\section*{Stretch splitting of a surface dihydride: limits and scaling}

\textbf{Student.} A CH$_2$ group on hydrogenated diamond(100) has two identical C--H bonds. Why should it have two stretching frequencies?

\textbf{Lecturer.} The bonds share an atom. Call it X, with mass $m_X$, and let unit vectors $\mathbf e_1,\mathbf e_2$ point from X to the hydrogens of mass $m_H$. The bond angle is $A$, and $\gamma=\cos A=\mathbf e_1\cdot\mathbf e_2$. For small displacements $\mathbf u$, bond $i$ stretches by $r_i=\mathbf e_i\cdot(\mathbf u_i-\mathbf u_X)$. The potential fixes the convention for both force constants:
\begin{equation}
V=\tfrac12 f\,(r_1^2+r_2^2)+f'\,r_1r_2 .
\end{equation}
There is no bending force constant, no stretch--bend constant, and no other force on X.

\textbf{Student.} So you forbid the angle to change?

\textbf{Lecturer.} No, the angle moves without a restoring force. With the tension $t_i=\partial V/\partial r_i$, Newton's equations are
\begin{equation}
m_H\ddot{\mathbf u}_i=-t_i\mathbf e_i,\qquad
m_X\ddot{\mathbf u}_X=t_1\mathbf e_1+t_2\mathbf e_2 .
\end{equation}
Project their difference on the first bond:
\begin{equation}
\ddot r_1=-\frac{t_1}{m_H}-\frac{t_1+\gamma t_2}{m_X}.
\end{equation}
The second bond obeys the same equation with the labels exchanged, so the stretches form a closed pair. For $r_1=r_2$ the tensions are $t_1=t_2=(f+f')r_1$. For $r_1=-r_2$ they are $t_1=-t_2=(f-f')r_1$. Hence
\begin{equation}
\omega_s^2=(f+f')\left[\frac1{m_H}+\frac{1+\gamma}{m_X}\right],\qquad
\omega_a^2=(f-f')\left[\frac1{m_H}+\frac{1-\gamma}{m_X}\right].
\end{equation}

\subsection*{Dimensional analysis}

\textbf{Student.} Five parameters are a lot. Must I scan them all?

\textbf{Lecturer.} Count dimensions. The six quantities $\omega,f,f',m_H,m_X,A$ contain two independent dimensions, mass and time, since a force constant is a mass divided by a time squared. That leaves four groups. Choose
\begin{equation}
\mu=\frac{m_H}{m_X},\quad \phi=\frac{f'}{f},\quad A,\quad
y=\frac{\omega^2}{\omega_0^2},\qquad \omega_0=\sqrt{\frac f{m_H}} .
\end{equation}
The result becomes
\begin{equation}
y_s=(1+\phi)[1+\mu(1+\gamma)],\qquad
y_a=(1-\phi)[1+\mu(1-\gamma)].
\end{equation}
Scaling $f$ and $f'$ together by a factor $\lambda$ multiplies both frequencies and their splitting by $\sqrt\lambda$. Scaling both masses by $\lambda$ divides them by $\sqrt\lambda$.

\textbf{Student.} Where did the bond length go?

\textbf{Lecturer.} It is absent from the equations of motion, because no force depends on an angle. There is also a symmetry: replacing $(\phi,\gamma)$ by $(-\phi,-\gamma)$ exchanges $y_s$ and $y_a$. Every limit for an obtuse angle therefore supplies one for the supplementary acute angle.

\subsection*{Two couplings and their cancellation}

\textbf{Student.} Which mode is higher? I would guess that the sign of $f'$ decides.

\textbf{Lecturer.} Subtract the squares:
\begin{equation}
y_a-y_s=-2\,[\gamma\mu+\phi(1+\mu)] .
\end{equation}
The first term is coupling through the recoil of X, the second is coupling through the potential. Define $\Delta=\omega_a-\omega_s$. Since $\omega_a+\omega_s>0$, $\Delta$ has the sign of $y_a-y_s$. It vanishes at
\begin{equation}
\phi^*=-\frac{\gamma\mu}{1+\mu}.
\end{equation}
For an obtuse angle $\gamma<0$, so $\phi^*>0$. Below $\phi^*$ the antisymmetric mode is higher, and above it the symmetric mode is higher. At $\phi=-\phi^*$ the two terms are equal and add, which doubles the difference of squares found at $\phi=0$.

\textbf{Student.} Then equal frequencies do not mean uncoupled bonds?

\textbf{Lecturer.} They do not. At $\phi^*\neq0$ both couplings are present and cancel. The same condition solved for the other parameters gives
\begin{equation}
\cos A^*=-\frac{\phi(1+\mu)}{\mu},\qquad
\mu^*=-\frac{\phi}{\gamma+\phi}.
\end{equation}
The angle exists if $|\phi|\le\mu/(1+\mu)$, and the mass ratio is meaningful if it is positive.

\subsection*{Small and large parameters}

\textbf{Student.} Let me make X heavy. Does the splitting disappear?

\textbf{Lecturer.} The recoil part does. At fixed $\phi$ and $\mu\to0$, expanding the square roots gives
\begin{equation}
\frac{\Delta}{\omega_0}=\sqrt{1-\phi}-\sqrt{1+\phi}
+\frac\mu2\left[(1-\gamma)\sqrt{1-\phi}-(1+\gamma)\sqrt{1+\phi}\right]+O(\mu^2).
\end{equation}
If $\phi$ is small as well, treat $\mu$ and $\phi$ as the same order:
\begin{equation}
\frac{\Delta}{\omega_0}=-(\phi+\gamma\mu)-\frac\mu2(\phi-\gamma\mu)+O(3),
\end{equation}
where $O(3)$ collects products of three small factors.

\textbf{Student.} And a light X?

\textbf{Lecturer.} For $\mu\to\infty$ and $0<A<\pi$ the recoil terms dominate the brackets:
\begin{equation}
\omega_s\to\sqrt{\frac{(f+f')(1+\gamma)}{m_X}}\left[1+\frac1{2\mu(1+\gamma)}\right],
\end{equation}
and $\omega_a$ follows from $f'\to-f'$, $\gamma\to-\gamma$. The leading frequencies no longer depend on $m_H$. Their ratio is
\begin{equation}
\frac{\omega_a}{\omega_s}=\sqrt{\frac{1-\phi}{1+\phi}}\,\tan\frac A2
\left[1+\frac{\cos A}{\mu\sin^2A}+O(\mu^{-2})\right].
\end{equation}
The crossover between heavy and light X lies where the two terms of a bracket are equal: $\mu=1/(1+\gamma)$ for the symmetric mode and $\mu=1/(1-\gamma)$ for the antisymmetric one.

\textbf{Student.} The first of these runs away as $A\to\pi$.

\textbf{Lecturer.} In a linear group the two pulls on X cancel in the symmetric mode, so X stays at rest for any mass. Put $\eta=\pi-A$. Then $1+\gamma=1-\cos\eta\approx\eta^2/2$, and
\begin{equation}
\sqrt{y_s}\approx\sqrt{1+\phi}\left(1+\frac{\mu\eta^2}4\right),\quad
\sqrt{y_a}\approx\sqrt{(1-\phi)(1+2\mu)}\left(1-\frac{\mu\eta^2}{4(1+2\mu)}\right).
\end{equation}
The limit $A\to0$ follows from the exchange symmetry. Between them, at $A=\pi/2$, the recoil coupling vanishes. For $A=\pi/2+\delta$ it returns linearly, because $\gamma=-\sin\delta\approx-\delta$.

\textbf{Student.} What about the force constants themselves?

\textbf{Lecturer.} For $|f'|\ll f$ expand in $\phi$ at fixed $\mu$. With $R_\pm=\sqrt{1+\mu(1\pm\gamma)}$,
\begin{equation}
\Delta\approx\sqrt{\frac f{m_H}}\,(R_--R_+)-\frac{f'}{2\sqrt{f m_H}}\,(R_-+R_+).
\end{equation}
Stiffening the bonds at fixed $f'$ raises the magnitude of the recoil part as $\sqrt f$ and lowers that of the potential part as $1/\sqrt f$. At the other end $V$ has a minimum provided $|f'|<f$. Put $\phi=1-\varepsilon$ with $\varepsilon\to0^+$:
\begin{equation}
\sqrt{y_a}=R_-\sqrt\varepsilon,\qquad
\sqrt{y_s}\approx\sqrt2\,R_+\left(1-\frac\varepsilon4\right).
\end{equation}
The antisymmetric mode softens with exponent $1/2$. At $\phi\to-1$ the symmetric mode does so.

\subsection*{Heavier hydrogen, larger splitting}

\textbf{Student.} Deuterium lowers the frequencies. Surely it shrinks the splitting too?

\textbf{Lecturer.} Write the first-order splitting with its dimensions restored:
\begin{equation}
\Delta\approx-\frac{\gamma\sqrt{f m_H}}{m_X}-\frac{f'}{\sqrt{f m_H}} .
\end{equation}
In the Born--Oppenheimer approximation $f$ and $f'$ do not change with the isotope. For $\gamma<0$ and $f'>0$ the first term is positive and grows with $m_H$, while the second is negative and loses magnitude. Both changes raise $\Delta$.

\textbf{Student.} And for negative $f'$?

\textbf{Lecturer.} Then both terms are positive and move in opposite directions. Their sum is smallest where they are equal, at $|\phi|=\mu|\gamma|$.

\subsection*{Numbers for the CH$_2$ group}

\textbf{Student.} I want wavenumbers.

\textbf{Lecturer.} Take masses of 1.00783~amu for H, 2.0141~amu for D and 12~amu for C. The model assumes $f=$ 480~N/m, $f'=$ 5~N/m and a tetrahedral angle, $\gamma=-1/3$, or $A=$ 109.5$^\circ$. The CH$_2$ and CD$_2$ stretching frequencies below are calculated with these parameters. The groups are $\mu=$ 0.0840 and $\phi=$ 0.0104, and $\omega_0/(2\pi c)=$ 2843.2~cm$^{-1}$, with $c$ the speed of light.

The first-order splitting is 50.0~cm$^{-1}$. The second-order term brings it to 45.4~cm$^{-1}$, closer to the full 45.6~cm$^{-1}$.

\textbf{Student.} How far is the model from cancellation?

\textbf{Lecturer.} Vary one parameter at a time. The splitting vanishes at $f'=$ 12.4~N/m, at $A=$ 97.7$^\circ$, or for a fictitious X of mass 31.2~amu. The assumed $f'$ is below its crossover, so the antisymmetric mode is higher. The heavy-to-light crossovers are at $\mu=3/2$ for the symmetric mode and $\mu=3/4$ for the antisymmetric one, and CH$_2$ is on the heavy-X side of both.

Varying $f'$ alone carries the splitting through zero, as the plot of $\Delta/(2\pi c)$ shows for CH$_2$ and CD$_2$, with $f=$ 480~N/m and the tetrahedral angle held fixed. The CD$_2$ curve crosses zero at a larger $f'$ and lies above the CH$_2$ curve for all positive $f'$ shown. At sufficiently negative $f'$ the order of the two curves reverses, because there the potential coupling, which deuterium weakens, outweighs the recoil coupling.

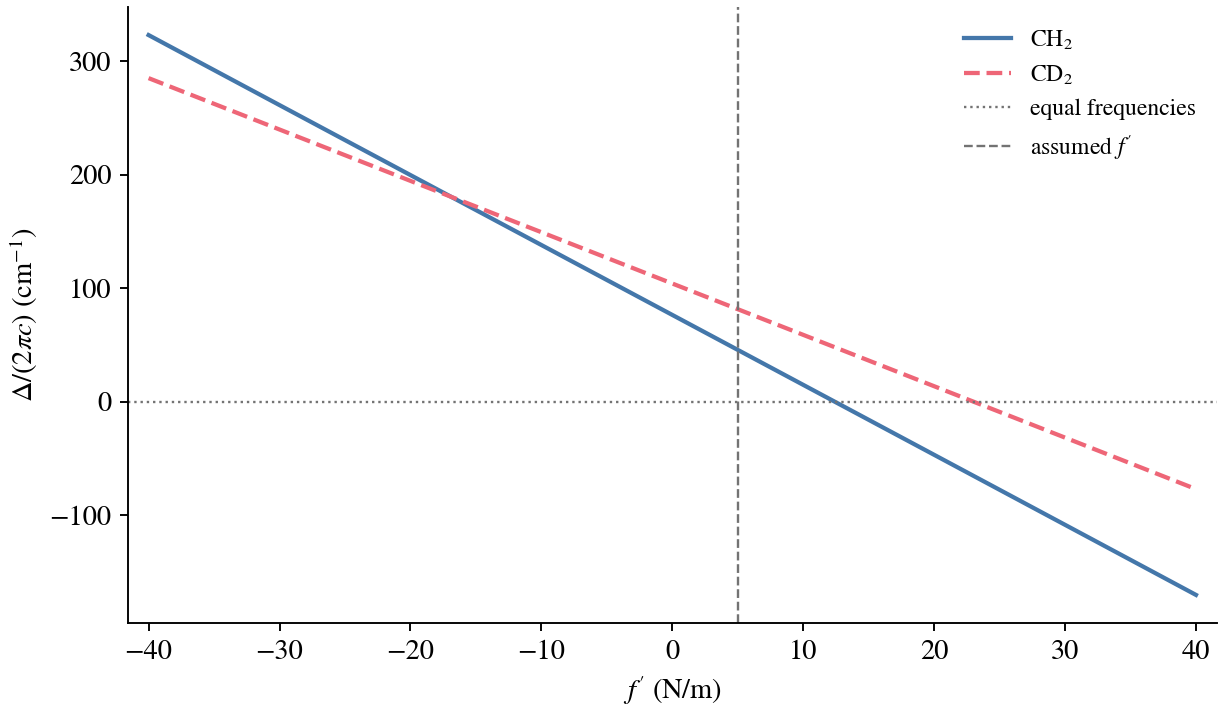

\subsection*{The carbon is not free}

\textbf{Student.} Now I object. This carbon is bonded to a diamond crystal, and you let it recoil as if it floated.

\textbf{Lecturer.} Test that premise by adding a parameter. Tie X to a fixed frame with an isotropic spring $K$. At frequency $\omega$ its equation is
\begin{equation}
(K-m_X\omega^2)\,\mathbf u_X=t_1\mathbf e_1+t_2\mathbf e_2 ,
\end{equation}
so $m_X$ is replaced by $m_X-K/\omega^2$ in both frequency formulas. With the new group $\kappa=K/(m_X\omega_0^2)$, the symmetric mode obeys
\begin{equation}
y^2-(y_s+\kappa)\,y+(1+\phi)\kappa=0 ,
\end{equation}
where $y_s$ is the free value. The antisymmetric equation has $y_a$ and $1-\phi$ instead.

\textbf{Student.} A spring adds a restoring force, so a weak one raises the stretch?

\textbf{Lecturer.} Yes. For $\kappa\to0$ the upper root is the free stretch, and differentiating the quadratic gives
\begin{equation}
y\approx y_s+\kappa\,\frac{\mu(1+\gamma)}{1+\mu(1+\gamma)} .
\end{equation}
For the antisymmetric mode $1-\gamma$ replaces $1+\gamma$. The function $x/(1+x)$ increases with $x$, so for $\gamma<0$ the antisymmetric square rises more.

\textbf{Student.} But a very stiff spring must hold X still.

\textbf{Lecturer.} For $\kappa\to\infty$ the stretch is the lower root:
\begin{equation}
y\approx(1+\phi)\left[1-\frac{(1+\phi)\mu(1+\gamma)}{\kappa}\right].
\end{equation}
The recoil coupling disappears, and $\Delta\to\omega_0(\sqrt{1-\phi}-\sqrt{1+\phi})$, which is negative for $\phi>0$. Between the limits, the squared difference of the two roots is $(y_s+\kappa)^2-4(1+\phi)\kappa$. It is smallest at
\begin{equation}
\kappa_s=(1+\phi)[1-\mu(1+\gamma)] ,
\end{equation}
provided this is positive, and there the roots differ by $2(1+\phi)\sqrt{\mu(1+\gamma)}$. That is the crossover from free to held X. For the antisymmetric mode $\kappa_a=(1-\phi)[1-\mu(1-\gamma)]$.

\textbf{Student.} What stiffness would diamond suggest?

\textbf{Lecturer.} As a model choice, set $\sqrt{K/m_X}$ equal to the diamond TO frequency, 1332~cm$^{-1}$ (compiled value, arXiv:cond-mat/0412643). Then $\kappa=$ 0.219 for CH$_2$, below $\kappa_s=$ 0.954 and $\kappa_a=$ 0.879. The linear law gives a splitting of 59.5~cm$^{-1}$, and the quadratic gives 62.0~cm$^{-1}$. The table uses the full formulas.

\begin{center}
\begin{tabular}{lccc}
Model & $\omega_s/(2\pi c)$ & $\omega_a/(2\pi c)$ & $\Delta/(2\pi c)$ \\
 & (cm$^{-1}$) & (cm$^{-1}$) & (cm$^{-1}$) \\
\hline
CH$_2$, free C & 2936.9 & 2982.5 & 45.6 \\
CD$_2$, free C & 2131.8 & 2213.3 & 81.5 \\
CH$_2$, tied C & 2956.6 & 3018.6 & 62.0 \\
CD$_2$, tied C & 2193.5 & 2311.7 & 118.2 \\
\end{tabular}
\end{center}

\textbf{Student.} So deuterium does widen the splitting, tied or free. But the spring changes it as well. If I fitted $f'$ with the free formula, would I not blame the bonds for what the lattice did?

\textbf{Lecturer.} You would. Feed the two tied CH$_2$ frequencies into the free formulas at the same angle:
\begin{equation}
f\pm f'=\frac{m_H\,\omega_{s,a}^2}{1+\mu(1\pm\gamma)} ,
\end{equation}
with the upper sign for $\omega_s$. Half the difference of the two values is an apparent $f'$ of 2.49~N/m, against the 5~N/m put in. The fitted constant absorbs the spring, so $f'$ has a definite meaning together with a stated premise for the motion of X.